# Limits and scaling of a bistable pair whose configuration follows its charge

An iron–aluminium pair in silicon is modelled with two configurations: trigonal (A) and orthorhombic (B). Each can be neutral or singly positive. The task is to find how the ratio $R=N_A/N_B$ depends on Fermi level, temperature and defect energies, and where one regime gives way to the next.

## 1. Model and conventions

- Pairs are dilute and in thermal equilibrium, including interconversion of A and B. The Fermi level $E_F$ is a given parameter, measured from the valence-band top.
- $E_X^0$ is the energy of a neutral pair in configuration $X$. $E_X^+$ is the energy of the positive pair plus the removed electron placed at the valence-band top.
- Energy offsets are $\Delta_0=E_A^0-E_B^0$ and $\Delta_+=E_A^+-E_B^+$.
- The donor level, at which the two charge states have equal energy, is $\varepsilon_X=E_X^0-E_X^+$.
- Aluminium sits on a silicon site with tetrahedral symmetry. Iron on a threefold axis has 4 equivalent positions; iron on a cube axis has 6. Hence $g_A=4$, $g_B=6$ and $\gamma=g_A/g_B=2/3$.
- Electronic multiplicities and vibrational free energies are assumed equal for all four states, so they cancel.

The labels are chosen for the case $\varepsilon_A>\varepsilon_B$.

## 2. The occupation ratio

Moving the removed electron from the valence-band top to the Fermi level adds $E_F$ to the energy of the positive state. Summing the Boltzmann weights of both charges gives

$$N_X\propto g_X\left[e^{-E_X^0/kT}+e^{-(E_X^++E_F)/kT}\right]
=g_Xe^{-E_X^0/kT}\left[1+e^{(\varepsilon_X-E_F)/kT}\right].$$

The common factor cancels in the ratio:

$$R=\gamma\,e^{-\Delta_0/kT}\;\frac{1+e^{(\varepsilon_A-E_F)/kT}}{1+e^{(\varepsilon_B-E_F)/kT}}.$$

The four energies form a closed cycle, so the levels and offsets are not independent. Subtracting the two level definitions gives

$$\varepsilon_A-\varepsilon_B=\Delta_0-\Delta_+ .$$

For a pair with charges 0 and −, the charged state has energy $E_X^--E_F$ and the level is $\varepsilon_X=E_X^--E_X^0$. The brackets then become $1+e^{(E_F-\varepsilon_X)/kT}$, and the cycle reads $\varepsilon_A-\varepsilon_B=\Delta_--\Delta_0$. The rest of this tutorial uses charges 0 and +.

## 3. Dimensional analysis

The ratio contains five energies: $kT$, $\Delta_0$, $\varepsilon_A$, $\varepsilon_B$ and $E_F$. The last three enter through differences, which removes one variable. Dividing by $kT$ removes another. Three dimensionless energies remain, besides $\gamma$:

$$\delta=\frac{\Delta_0}{kT},\qquad
\lambda=\frac{\varepsilon_A-\varepsilon_B}{kT},\qquad
u=\frac{E_F-\tfrac12(\varepsilon_A+\varepsilon_B)}{kT}.$$

Define the neutral and positive plateaus

$$R_0=\gamma e^{-\delta},\qquad R_+=\gamma e^{-\delta+\lambda}=\gamma e^{-\Delta_+/kT}.$$

Writing $1+e^a=2e^{a/2}\cosh(a/2)$ in both brackets gives

$$R=\sqrt{R_0R_+}\;\frac{\cosh(u/2-\lambda/4)}{\cosh(u/2+\lambda/4)}.$$

At $u=0$, midway between the levels, $R$ is therefore the geometric mean of the plateaus. Their quotient, $R_+/R_0=e^\lambda$, contains neither $\delta$ nor $\gamma$. Two plateau ratios at one temperature thus determine the level separation: $\varepsilon_A-\varepsilon_B=kT\ln(R_+/R_0)$.

## 4. Fermi level: two plateaus

For large positive $u$, both exponentials in the brackets are small. Expanding the logarithms to first order in $e^{-u}$ gives

$$\ln R=\ln R_0+2\sinh(\lambda/2)\,e^{-u}+O(e^{-2u}).$$

For large negative $u$, take the large exponential out of each bracket before expanding:

$$\ln R=\ln R_+-2\sinh(\lambda/2)\,e^{u}+O(e^{2u}).$$

Both expansions hold at fixed $\lambda$. The first plateau compares neutral pairs, the second positive pairs.

The slope between them follows by differentiation. With $p_X=1/[1+e^{(E_F-\varepsilon_X)/kT}]$, the positive fraction within configuration $X$,

$$\frac{d\ln R}{du}=-(p_A-p_B)=-\frac{\sinh(\lambda/2)}{\cosh u+\cosh(\lambda/2)}.$$

The Fermi level controls the configuration through the difference in mean charge. Since $\cosh u$ is smallest at $u=0$, the steepest slope lies midway between the levels and has magnitude $\tanh(\lambda/4)$.

## 5. Level separation: merged or separate steps

**Small $\lambda$.** At fixed $u$, the logarithm of the bracket quotient is odd in $\lambda$. Its expansion is

$$\ln R=\ln R_0+\frac{\lambda}{1+e^u}+O(\lambda^3).$$

The levels act as one step, whose height is proportional to $\lambda$.

**Large $\lambda$.** With $E_F$ between the levels and $u$ fixed, A is mainly positive and B mainly neutral. Taking $e^{\lambda/2-u}$ out of the numerator gives

$$\ln R=\ln\sqrt{R_0R_+}-u+2e^{-\lambda/2}\sinh u+O(e^{-\lambda}).$$

The leading line has slope −1. It meets the neutral plateau at $E_F=\varepsilon_A$ and the positive plateau at $E_F=\varepsilon_B$, so the levels are the corners of the curve. At either corner, $\ln R$ differs from the adjoining plateau by $\ln2-\ln(1+e^{-\lambda})$, which tends to $\ln2$ for large $\lambda$.

A transition width $W$ follows from dividing the total change in $\ln R$ by its steepest slope per unit energy:

$$W=\frac{\lambda kT}{\tanh(\lambda/4)}.$$

Its limits are

$$W\simeq4kT\left(1+\frac{\lambda^2}{48}\right)\quad(\lambda\to0),$$

$$W\simeq(\varepsilon_A-\varepsilon_B)\left(1+2e^{-\lambda/2}\right)\quad(\lambda\to\infty).$$

The leading widths are equal at $\lambda=4$. This defines the crossover temperature $T_\lambda=(\varepsilon_A-\varepsilon_B)/4k$, with thermal broadening above it and level separation below it.

## 6. Energy offset and multiplicity

At fixed levels, $\Delta_0$ and $\gamma$ multiply the whole curve by $\gamma e^{-\delta}$. They move $\ln R$ vertically without changing its shape. By the closed cycle, $\Delta_+$ moves together with $\Delta_0$.

The trigonal fraction is $f_A=R/(1+R)$. Let $f$ be its value at $\delta=0$. Then

$$f_A=f-f(1-f)\delta+O(\delta^2)\quad(\delta\to0).$$

For large positive $\delta$, $R$ is small and $f_A=R-R^2+O(R^3)$. For large negative $\delta$, $R$ is large and $f_A=1-1/R+O(R^{-2})$.

Multiplicity enters through the combination $\delta-\ln\gamma$. Small $\gamma$ therefore acts as large positive $\delta$, and large $\gamma$ as large negative $\delta$.

## 7. Temperature at fixed energies

Keep all defect energies and $E_F$ fixed, with $E_F$ at neither level. As $T\to0$, each bracket is dominated by its larger term:

$$kT\ln R\simeq-\Delta_0+\max(0,\varepsilon_A-E_F)-\max(0,\varepsilon_B-E_F)+kT\ln\gamma.$$

The first three terms compare the lowest charge state of A with that of B. Multiplicity supplies the leading thermal correction.

In the formal limit $T\to\infty$, each bracket approaches 2. Since $\ln(1+e^a)=\ln2+a/2+O(a^2)$,

$$\ln R=\ln\gamma-\frac{\Delta_0+\Delta_+}{2kT}+O(T^{-2}).$$

Both charge states then contribute equally, so the mean of the two offsets appears.

## 8. Where the populations are equal

Because $R$ falls steadily from $R_+$ to $R_0$ as $E_F$ rises, a crossing $R=1$ exists if and only if $R_0<1<R_+$. Put $q=e^{(\varepsilon_B-E_F)/kT}$. The ratio becomes

$$R=\frac{R_0+R_+q}{1+q}.$$

Setting $R=1$ gives $q=(1-R_0)/(R_+-1)$, hence

$$E_F^*=\varepsilon_B+kT\ln\frac{R_+-1}{1-R_0}.$$

When $R_0$ and $1/R_+$ are both small, this becomes

$$E_F^*\simeq\varepsilon_A-\Delta_0+kT\ln\gamma+kT\left(R_0-\frac1{R_+}\right).$$

As $R_0$ approaches 1 from below at fixed $\lambda$, $E_F^*$ grows without bound. The crossing can therefore leave the band gap even though the equation has a solution.

For negative $\Delta_0$, the neutral plateau crosses 1 at

$$T_0=\frac{-\Delta_0}{k\ln(1/\gamma)}.$$

Below $T_0$ the lower energy of A wins among neutral pairs; above it the larger multiplicity of B wins.

## 9. Numbers for the model pair

Take $T=$ 300 K, with assumed levels $\varepsilon_A=$ 0.20 eV and $\varepsilon_B=$ 0.12 eV. Three assumed neutral offsets, −0.04, 0 and 0.04 eV, cover both signs. All results below belong to this model.

The thermal energy is 25.9 meV, so $\lambda=$ 3.09 and the plateaus differ by a factor of 22.1. The crossover temperature $T_\lambda$ is 232 K. The chosen temperature lies above it, and the transition width is 0.123 eV.

| $\Delta_0$ (eV) | $\Delta_+$ (eV) | $R_0$ | $R_+$ | $E_F^*$ (eV) |
|---:|---:|---:|---:|---:|
| −0.04 | -0.12 | 3.13 | 69.2 | none |
| 0 | -0.08 | 0.667 | 14.7 | 0.216 |
| 0.04 | -0.04 | 0.142 | 3.13 | 0.144 |

In the first case A is more numerous on both plateaus. In the second, the neutral energies are equal, and multiplicity alone makes B more numerous on the neutral plateau. In the third, energy and multiplicity both favour neutral B, while positive A remains favoured.

All three curves fall from the positive to the neutral plateau with the same shape, but only those for $\Delta_0=$ 0 and 0.04 eV cross $R=1$; the curve for −0.04 eV stays above it. The plot shows $R$ on a logarithmic scale against $E_F$, with $T=$ 300 K, $\varepsilon_A=$ 0.20 eV and $\varepsilon_B=$ 0.12 eV held fixed.

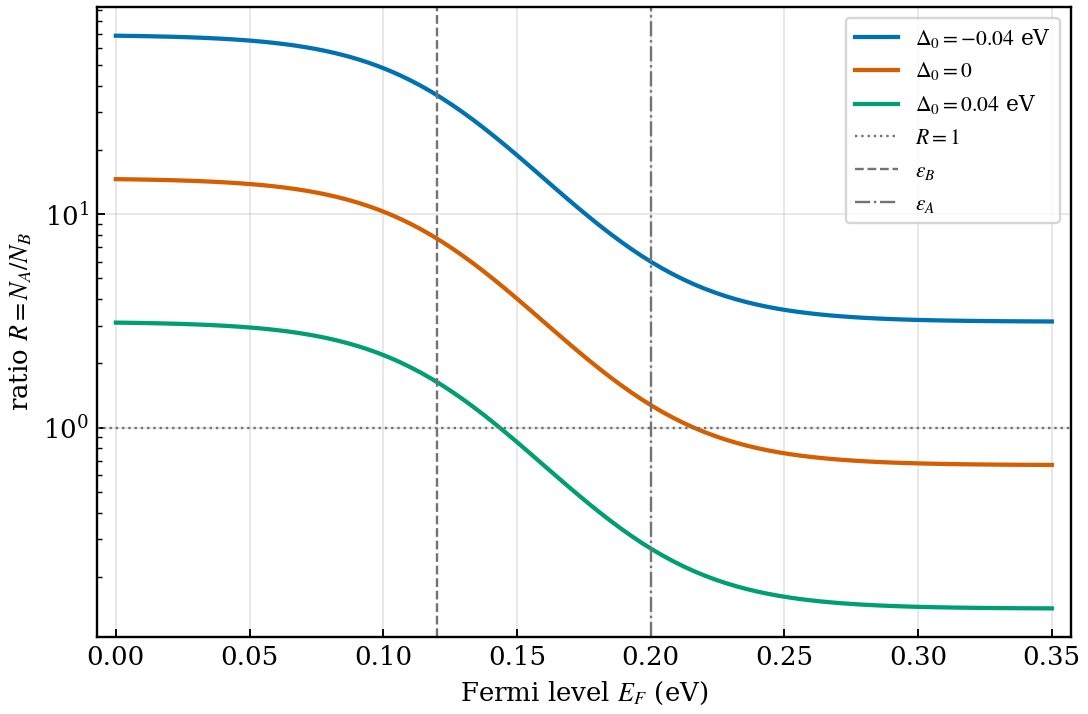

The next table follows the transition. The last three columns give $R$ for the three offsets in the same order.

| $E_F$ (eV) | $p_A$ | $p_B$ | $R$, first | $R$, second | $R$, third |
|---:|---:|---:|---:|---:|---:|
| 0.05 | 0.997 | 0.937 | 65.0 | 13.8 | 2.95 |
| 0.12 | 0.957 | 0.500 | 36.1 | 7.69 | 1.64 |
| 0.16 | 0.825 | 0.175 | 14.7 | 3.13 | 0.667 |
| 0.20 | 0.500 | 0.0433 | 5.99 | 1.28 | 0.271 |
| 0.30 | 0.0205 | 9.46 × 10⁻⁴ | 3.19 | 0.680 | 0.145 |

**Checking a plateau correction.** At $E_F=$ 0.30 eV, the leading correction to $\ln R_0$ is 0.0199; the full expression gives 0.0197.

**Using the band gap.** Silicon has a compiled gap of 1.12 eV at 300 K (Wing 2021). At midgap, the leading correction to $\ln R_0$ is 8.55 × 10⁻⁷. At the valence-band top, the leading correction to $\ln R_+$ is −0.00920. Moving $E_F$ between these positions thus carries the model pair from one plateau to the other, with both remaining deviations below one per cent.

**Locating equal populations.** For the third offset, the leading estimate of $E_F^*$ is 0.150 eV. Its first correction changes this to 0.145 eV, closer to the full result of 0.144 eV. Across the full transition, the trigonal fraction falls from 0.758 on the positive plateau to 0.124 on the neutral plateau.

**Changing temperature.** For the first offset, $T_0$ is 1140 K if the model energies stay constant. Below that temperature the neutral plateau favours A, so raising $E_F$ reduces the trigonal excess without reversing it.